# Rayleigh lateral conductivity of a square via array

**Lecturer:** Round columns of radius $a$ and conductivity $k_c$ stand on a square grid of pitch $d>2a$ in a matrix of conductivity $k_m\neq k_c$. Both materials are homogeneous and isotropic, contact is perfect, and heat flow is steady and in-plane. Temperature is $u$, and $T$ is reserved for the contrast

$$T=\frac{k_m+k_c}{k_m-k_c}.$$

The area fraction of columns is $f=\pi a^2/d^2$. The mean temperature gradient $E$ points along $x$.

## Problem 1: One column's response

**Lecturer:** Around a column axis, write the matrix temperature as

$$u=\sum_{n\ \text{odd}}\left(A_nr^n+B_nr^{-n}\right)\cos n\varphi .$$

Relate $B_n$ to $A_n$.

**Student:** Why may I drop the even orders and the sines?

**Lecturer:** With $u=0$ on the axis, the field is odd under $x\to-x$ and even under $y\to-y$. The odd cosines have that symmetry.

### Solution

**Student:** Inside the column I take $u=\sum C_nr^n\cos n\varphi$, which is finite on the axis. Continuity of temperature and of radial heat flux at $r=a$ gives

$$A_n+B_na^{-2n}=C_n,\qquad k_m\left(A_n-B_na^{-2n}\right)=k_cC_n .$$

Eliminating $C_n$ leaves

$$A_n=\frac{T\,B_n}{a^{2n}} .$$

## Problem 2: From dipole to conductivity

**Lecturer:** Show that $k_{\rm lat}$ follows from $B_1$ and $E$.

**Student:** I would add the dipole fields of all columns. But the sum of $1/w^2$ over lattice points $w$ depends on the order of summation, so the answer looks arbitrary.

**Lecturer:** Then build the periodic field without that sum.

### Solution

**Lecturer:** With $z=x+iy$, use the Weierstrass function

$$\zeta(z)=\frac1z+\sum_{w\ne0}\left[\frac1{z-w}+\frac1w+\frac z{w^2}\right],$$

which converges absolutely and has a doubly periodic derivative. Set $u=\mathrm{Re}\,W$ in the matrix, with

$$W=Hz+B_1\zeta(z)+\tfrac12B_3\zeta''(z)+\dots$$

The $\zeta$ terms carry the singular parts at every column. The remainder has a doubly periodic derivative without singularities, so by Liouville's theorem that derivative is a constant, $H$.

**Student:** And the jump of $\zeta$ across a cell?

**Lecturer:** Let $\zeta(z+d)-\zeta(z)=\delta$. A quarter turn maps the lattice onto itself, so $\zeta(iz)=-i\zeta(z)$, and the jump for a step $id$ is $-i\delta$. Integrating $\zeta$ around one cell encloses one pole of residue 1:

$$id\,\delta-d(-i\delta)=2\pi i\quad\Rightarrow\quad\delta=\frac{\pi}{d}.$$

The higher derivatives of $\zeta$ are periodic and contribute no jump. The temperature change over one pitch in $x$ therefore gives

$$E=H+\frac{\pi B_1}{d^2}.$$

**Student:** For the flux, I take the cell face $x=d/2$, which lies in the matrix. There $\int\partial_xu\,dy$ equals the imaginary part of the change in $W$ over a step $id$, which is $Hd-\pi B_1/d$. The mean flux is $-k_m(H-\pi B_1/d^2)$, and by definition it is $-k_{\rm lat}E$. So

$$\frac{k_{\rm lat}}{k_m}=1-\frac{2\pi B_1}{d^2E}=1-\frac{2f}{D},\qquad D=\frac{a^2E}{B_1}.$$

## Problem 3: Let the neighbours act

**Lecturer:** Keep $B_1$ and $B_3$, and find $D$.

### Solution

**Lecturer:** Define $S_p=\sum_{w\neq0}w^{-p}=s_p/d^p$ for $p\geq3$. A quarter turn multiplies $S_p$ by $i^{-p}$, so $S_p=0$ unless 4 divides $p$. Expanding about the origin,

$$\zeta=\frac1z-S_4z^3-\dots,\qquad \tfrac12\zeta''=\frac1{z^3}-3S_4z-\dots$$

Reading off the growing terms,

$$A_1=H-3S_4B_3,\qquad A_3=-S_4B_1 .$$

**Student:** Problem 1 turns the second equation into $B_3=-S_4a^6B_1/T$. The first becomes

$$H=B_1\left(\frac{T}{a^2}-\frac{3S_4^2a^6}{T}\right).$$

Adding $\pi B_1/d^2$ and multiplying by $a^2/B_1$,

$$D=T+f-\frac{c\,f^4}{T},\qquad c=\frac{3s_4^2}{\pi^4}.$$

But $s_4$ is still an infinite double sum.

**Lecturer:** It converges absolutely, so sum it row by row. Differentiating $\sum_m(m+v)^{-2}=\pi^2/\sin^2\pi v$ twice gives

$$\sum_m\frac1{(m+v)^4}=\pi^4\left(\frac1{\sin^4\pi v}-\frac2{3\sin^2\pi v}\right).$$

Put $v=in$ for the rows $n\neq0$. The row through the origin, without its central point, gives $\pi^4/45$:

$$s_4=\frac{\pi^4}{45}+2\pi^4\sum_{n\ge1}\left[\frac1{\sinh^4\pi n}+\frac2{3\sinh^2\pi n}\right].$$

This is $s_4=$ 3.1512, hence $c=$ 0.3058.

## Problem 4: What was left out?

**Student:** You stopped at $B_3$. Why should $B_5$ not spoil the $f^4$ term?

**Lecturer:** Find the next power of $f$ in $D$ at fixed $T$.

### Solution

**Lecturer:** Differentiating the series for $\zeta$ gives, for all odd orders,

$$A_n=H\delta_{n1}-\sum_{m\ \text{odd}}\binom{n+m-1}{n}S_{n+m}B_m,$$

with $S_2$ replaced by 0 because $\zeta$ has no linear term. Put $\beta_n=B_n/a^n$. Problem 1 then gives $\sum_mK_{nm}\beta_m=Ha\,\delta_{n1}$, where

$$K_{nm}=T\delta_{nm}+\binom{n+m-1}{n}s_{n+m}\left(\frac f\pi\right)^{(n+m)/2},$$

again with $s_2\to0$. Consequently

$$D=f+\frac1{(K^{-1})_{11}} .$$

Eliminating the higher orders produces loops that leave order 1 and return to it. A loop carries $f$ to the power 1 plus the sum of the intermediate orders.

**Student:** Order 5 cannot couple directly to order 1, since $s_6=0$. Order 3 gives $f^4$, and order 7 gives $f^8$.

**Lecturer:** Two intermediate orders cannot form a loop. Both would have remainder 3 on division by 4, and their mutual coupling vanishes. Three intermediates start with $3,5,3$, at $f^{12}$. Therefore

$$D=T+f-\frac{c f^4}{T}-\frac{7s_8^2}{\pi^8}\frac{f^8}{T}+O(f^{12}).$$

Without the $f^4$ and later terms, $D=T+f$ is the Maxwell form. Neighbour interactions beyond it first enter at $f^4$.

## Problem 5: Solder columns in filled underfill

**Lecturer:** A model bump layer has columns of diameter 80 µm at a pitch of 100 µm. Take assumed conductivities of 50 W/(m K) for solder and 0.8 W/(m K) for filled underfill, treated as a homogeneous matrix. The columns span the layer, whose top and bottom are insulated. Find the lateral conductivity.

**Student:** The columns fill a fraction 0.503 of the area. I would weight the conductivities by area and get 25.5 W/(m K).

**Lecturer:** That describes heat flow along the columns: a uniform axial gradient satisfies every interface condition there. Lateral heat must cross underfill between columns.

### Solution

**Student:** The contrast is $T=$ −1.033, so $D=$ −0.5110. Then

$$\frac{k_{\rm lat}}{k_m}=1-\frac{2f}{T+f-c f^4/T}$$

gives $k_{\rm lat}=$ 2.37 W/(m K). My area-weighted value was too large by a factor of 10.8. Can I trust the truncation at this filling?

**Lecturer:** Solve the system of Problem 4 with orders 1, 3, 5 and 7, taking $s_8$ and $s_{12}$ from their defining sums:

| Model | $k_{\rm lat}/k_m$ |
|---|---|
| Maxwell form, $D=T+f$ | 2.8973 |
| Rayleigh, through $f^4$ in $D$ | 2.9675 |
| Orders 1, 3, 5 and 7 | 2.9681 |

The $f^4$ term raises the Maxwell value by 2.4 %. Including orders 5 and 7 changes the Rayleigh value by 0.021 %.

The plot below shows the three models against column diameter, with the pitch held at 100 µm and the conductivities at 50 W/(m K) for solder and 0.8 W/(m K) for underfill. At the layer's diameter of 80 µm, the Rayleigh curve is indistinguishable from the one with orders 5 and 7. As the columns approach contact, the Maxwell form falls well below both, and the Rayleigh formula in turn drops below the higher-order result.

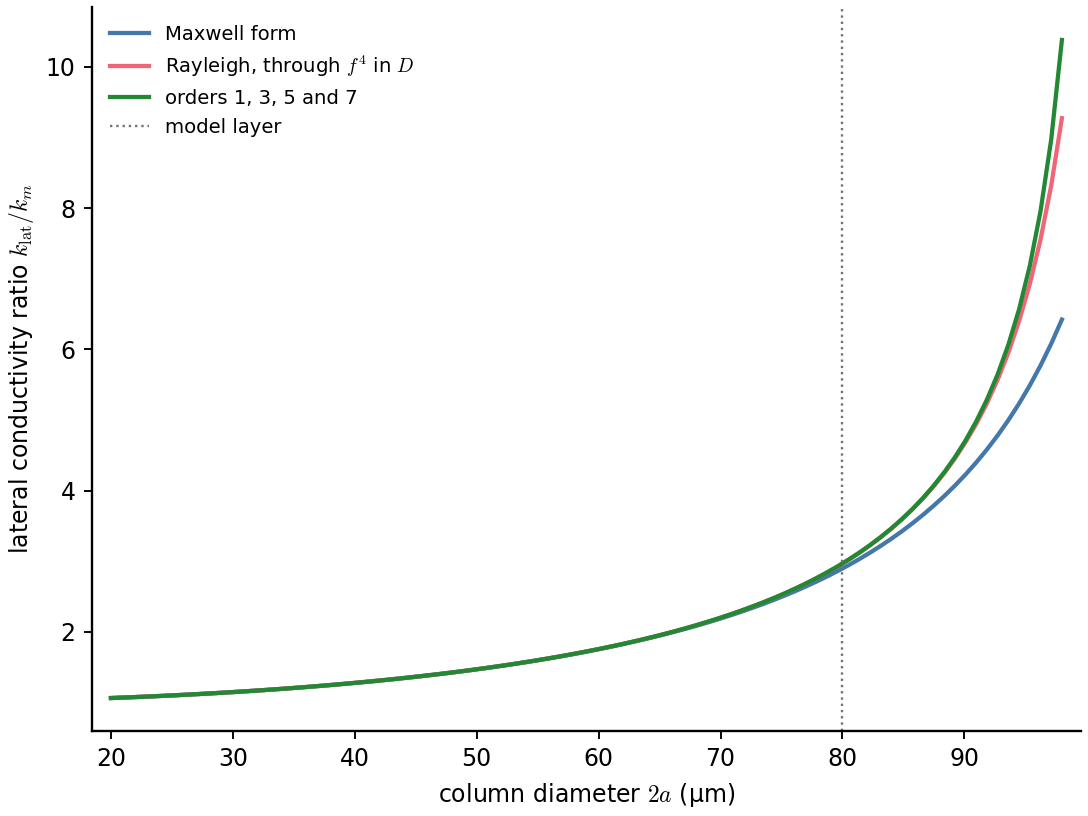

**Student:** Then I'll ask for a better-conducting solder.

**Lecturer:** Let $k_c\to\infty$, so $T\to-1$. The Rayleigh formula rises to 2.48 W/(m K), a gain of 4.6 %. Doubling the underfill conductivity instead, with the original solder, multiplies $k_{\rm lat}$ by 1.92. In this model layer, the underfill is the better place to improve lateral conduction.